# Does local-scaling SIC depend on how I write the Hartree energy?

**Question**

The local-scaling self-interaction correction (LSIC) weights the Perdew–Zunger correction point by point with $z=\tau_W/\tau$. I can write an orbital's Hartree energy as charge times potential, or as the integral of the squared electric field, and both give the same number. Does LSIC care which I choose? If so, where does the derivation assume a choice, and how much energy is at stake in something as small as a lithium atom?

**Answer**

It does care. LSIC assumes that the Hartree and exchange-correlation (xc) energy densities share a gauge. Rewriting one of them alone breaks that assumption and adds a term proportional to $\nabla z$.

### The construction

Use Hartree atomic units, with lengths in bohr and energies in hartree. Take real, orthonormal, singly occupied spin orbitals $\phi_i$ with densities $n_i=\phi_i^2$, and hold them fixed throughout. For each spin $\sigma$, with sums over the orbitals of that spin, define

$$n_\sigma=\sum_i\phi_i^2,\qquad \tau_\sigma=\frac12\sum_i|\nabla\phi_i|^2,\qquad \tau_{W,\sigma}=\frac{|\nabla n_\sigma|^2}{8n_\sigma}.$$

Since $\nabla n_\sigma=2\sum_i\phi_i\nabla\phi_i$,

$$z_\sigma=\frac{\tau_{W,\sigma}}{\tau_\sigma}=\frac{\left|\sum_i\phi_i\nabla\phi_i\right|^2}{\sum_i\phi_i^2\;\sum_i|\nabla\phi_i|^2}.\tag{1}$$

The Cauchy–Schwarz inequality gives $0\le z_\sigma\le1$. LSIC adds to the energy of an approximate functional the correction

$$\Delta E=-\sum_i\int z_\sigma\,\bigl(e_{H,i}+e_{xc,i}\bigr)\,d^3r.\tag{2}$$

Here the sum covers all occupied orbitals and $\sigma$ is the spin of orbital $i$. The terms $e_{H,i}$ and $e_{xc,i}$ are the Hartree and xc energy densities of the fully spin-polarised density $n_i$. Setting $z_\sigma=1$ gives the Perdew–Zunger correction $\Delta E_{\rm PZ}$.

For one electron, (1) gives $z=1$. Equation (2) then removes the whole Hartree and xc energy and leaves the kinetic and external terms, which is the exact one-electron functional. For the uniform gas, $\nabla n_\sigma=0$ and $\tau_\sigma>0$, so $z=0$ and the correction vanishes.

### Where the assumption enters

It enters when $z$ goes under the integral. An energy does not fix its density: adding a divergence with no boundary flux leaves the integral unchanged. A choice among these densities is called a gauge. The Perdew–Zunger correction uses the integrals, whereas (2) uses the local values.

To put both densities in one gauge, write each as half the electron density times the potential of a charge cloud:

$$e_{H,i}=\frac12n_iv_i,\qquad v_i(\mathbf r)=\int\frac{n_i(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r',$$

$$e_{xc,i}=\frac12n_i(\mathbf r)\int\frac{h_i(\mathbf r,\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r'.\tag{3}$$

The cloud $h_i$ is the xc hole that the functional assigns to $n_i$. A single electron has zero pair density, so its true hole is $h_i=-n_i(\mathbf r')$. With that hole, $e_{H,i}+e_{xc,i}=0$ at every point, and $\Delta E=0$ whatever $z$ is. The shared gauge thus ensures that a functional with the correct one-electron hole receives no correction.

### Dropping it

Add $\nabla\cdot\mathbf G_{H,i}$ to $e_{H,i}$ and $\nabla\cdot\mathbf G_{xc,i}$ to $e_{xc,i}$, and let $\mathbf G_i=\mathbf G_{H,i}+\mathbf G_{xc,i}$. Require the boundary terms to vanish at infinity and on a small sphere around each nucleus. Integration by parts in (2) gives the change in $\Delta E$:

$$\delta E=-\sum_i\int z_\sigma\,\nabla\cdot\mathbf G_i\,d^3r=\sum_i\int\mathbf G_i\cdot\nabla z_\sigma\,d^3r.\tag{4}$$

At fixed orbitals (2) is linear in the energy densities, so no higher-order terms follow this first correction. Three things can be read from it.

- Changing both densities together, with $\mathbf G_{xc,i}=-\mathbf G_{H,i}$, costs nothing. The energy responds to the mismatch.
- A constant $z$ gives $\delta E=0$. Neither the one-electron limit nor the uniform gas can therefore detect a mismatch.
- Because $\nabla\cdot\mathbf G_i$ integrates to zero, $\delta E=\sum_i\int(1-z_\sigma)\,\nabla\cdot\mathbf G_i\,d^3r$. The shift is collected where $z$ falls below 1.

For your two forms of the Hartree energy, Poisson's equation $\nabla^2v_i=-4\pi n_i$ gives

$$\frac{|\nabla v_i|^2}{8\pi}=\frac12n_iv_i+\nabla\cdot\frac{v_i\nabla v_i}{8\pi}.$$

Leave $e_{xc,i}$ as it is and take $\mathbf G_i=\lambda\,v_i\nabla v_i/8\pi$. Then $\lambda=0$ is the shared gauge and $\lambda=1$ is the field form.

For a spherical orbital, let $Q_i(r)=4\pi\int_0^r n_i\,s^2\,ds$ be the enclosed fraction of its charge, so that $v_i'=-Q_i/r^2$. The flux of $\mathbf G_i$ through a sphere is $-\lambda Q_iv_i/2$. It vanishes at the origin and falls as $-\lambda/2r$ far away, so the boundary conditions hold. With $w=1-z_\sigma$, the orbital contributes

$$\delta E_i=-\frac\lambda2\int_0^\infty Q_iv_i\,z_\sigma'\,dr=\lambda\int_0^\infty w\left[\frac{Q_i^2}{2r^2}-2\pi r^2n_iv_i\right]dr.\tag{5}$$

### The shell structure of $z$ in lithium

Model the configuration $1s{\uparrow}\,1s{\downarrow}\,2s{\uparrow}$ with Slater functions, orthogonalising the $2s$ to the $1s$:

$$\phi_1=\sqrt{\frac{a^3}{\pi}}\,e^{-ar},\qquad \phi_2=\frac{\chi-S\phi_1}{\sqrt{1-S^2}},$$

$$\chi=\sqrt{\frac{b^5}{3\pi}}\,r\,e^{-br},\qquad S=\int\chi\,\phi_1\,d^3r=\frac{8\sqrt{3a^3b^5}}{(a+b)^4}.$$

The exponents are assumed parameters, $a$ = 2.7 and $b$ = 0.65 in inverse bohr, which give $S$ = 0.166. All the numbers below belong to this model.

The down spin has one orbital, so $z_\downarrow=1$ and it contributes no shift. For the up spin, Lagrange's identity turns (1) into

$$w=1-z_\uparrow=\frac{(\phi_1\phi_2'-\phi_2\phi_1')^2}{(\phi_1^2+\phi_2^2)(\phi_1'^2+\phi_2'^2)}.$$

| $r$ (bohr) | 1/2 | 1 | 3/2 | 2 | 5/2 | 3 |
|---|---|---|---|---|---|---|
| $z_\uparrow$ | 0.992 | 0.856 | 0.216 | 0.099 | 0.761 | 0.985 |

The weight is close to 1 in the core and in the valence region. Between the shells it dips to 0.065, at $r$ = 1.83 bohr. There the $2s$ orbital supplies 92 % of $n_\uparrow$, while the $1s$ supplies 99.9 % of $\tau_\uparrow$. The vectors $(\phi_1,\phi_2)$ and $(\phi_1',\phi_2')$ are then nearly perpendicular, and (1) is the squared cosine of the angle between them.

### How large the shift is

For the functional to be corrected, take local spin-density exchange without correlation:

$$e_{xc,i}=-\frac34\left(\frac6\pi\right)^{1/3}n_i^{4/3}.$$

This is (3) evaluated with the exchange hole of a fully polarised uniform gas at the local density. The full correction splits into three parts,

$$\Delta E=\Delta E_{\rm PZ}+D+\delta E,\qquad D=\sum_i\int(1-z_\sigma)\bigl(e_{H,i}+e_{xc,i}\bigr)\,d^3r,$$

where $D$ is the effect of local scaling in the shared gauge. Radial integration gives, in hartree:

| Orbital | $\Delta E_{\rm PZ}$ | $D$ | $\delta E/\lambda$ |
|---|---|---|---|
| $1s\uparrow$ | -0.1200 | 0.0114 | 0.1576 |
| $1s\downarrow$ | -0.1200 | 0 | 0 |
| $2s\uparrow$ | -0.0150 | 0.0013 | -0.0205 |
| Total | -0.2551 | 0.0127 | 0.1371 |

The signs in the last column follow from the bracket in (5). At the minimum of $z$, the enclosed $1s$ charge is $Q_1$ = 0.997. The dip lies outside almost all of that charge but within its field, so the positive field term wins. For the $2s$ orbital, $Q_2$ = 0.076 at the same radius, and the negative charge-times-potential term wins.

One positive $1s$ peak between the shells dominates the shift, and the shallow $2s$ trough cancels little of it. The curves are the radial integrands of the last form of (5) at $\lambda=1$, with $a$ = 2.7 and $b$ = 0.65 in inverse bohr, together with the much smaller integrand of $D$; their signed areas are the entries in the table. All three fade in the core and in the valence region, where $z_\uparrow$ is close to 1.

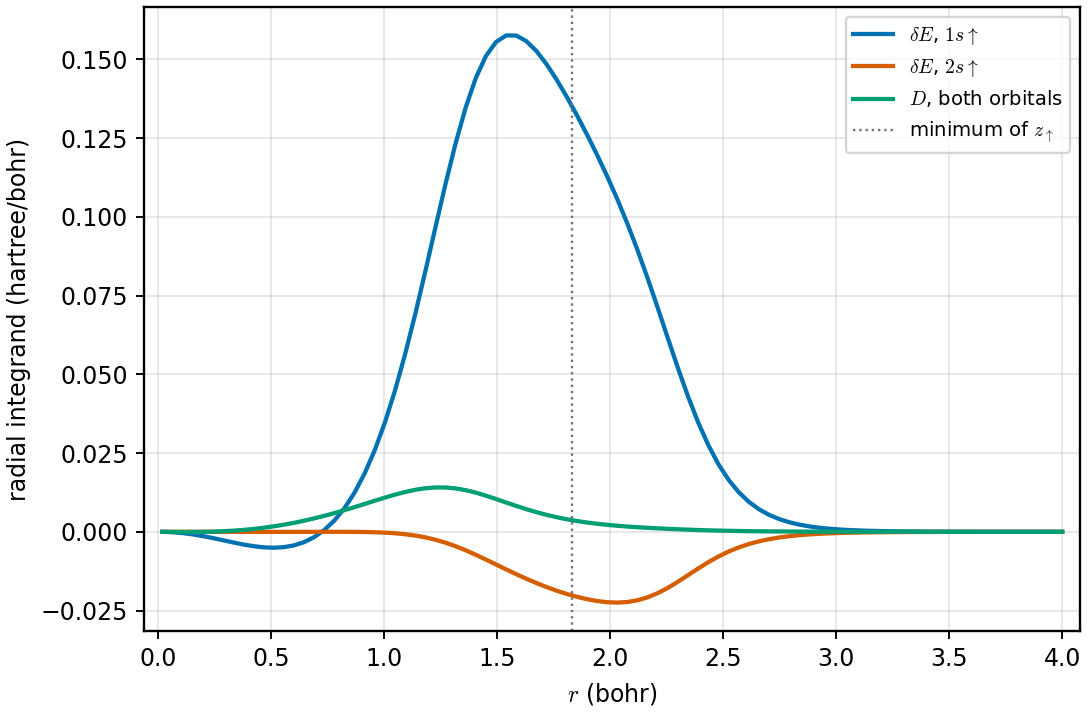

The dominant $1s$ term has a simple estimate. Treat the core as a point charge, so that the bracket becomes $1/2r^2$, and concentrate the dip at its centroid. The width of the dip is $W=\int_0^\infty w\,dr$ = 1.05 bohr and its centroid is $r_c=W^{-1}\int_0^\infty r\,w\,dr$ = 1.81 bohr. Then

$$\delta E_{1s}\approx\frac{\lambda W}{2r_c^2}.$$

At $\lambda=1$ this gives 0.160 hartree, against 0.158 hartree from the full integral.

Switching to the field form therefore raises the model atom's energy by 3.73 eV, and moves $\Delta E$ from -0.242 to -0.105 hartree. The shift is 54 % of the magnitude of the Perdew–Zunger correction and 11 times the effect $D$ of the scaling itself. A mismatch of $\lambda$ = 0.092 already changes the energy as much as the scaling does.

Equation (5) does not contain the xc functional. A functional with the correct one-electron hole, which needs no correction, would acquire the same spurious 3.73 eV.

The shift also survives in an energy difference. The ion $\mathrm{Li}^+$ has one orbital per spin, so $z_\sigma=1$ and $\delta E=0$ whatever the shape of its $1s$ orbital. The model's ionisation energy $E(\mathrm{Li}^+)-E(\mathrm{Li})$ is thus lower by the full 3.73 eV in the field form than in the shared gauge.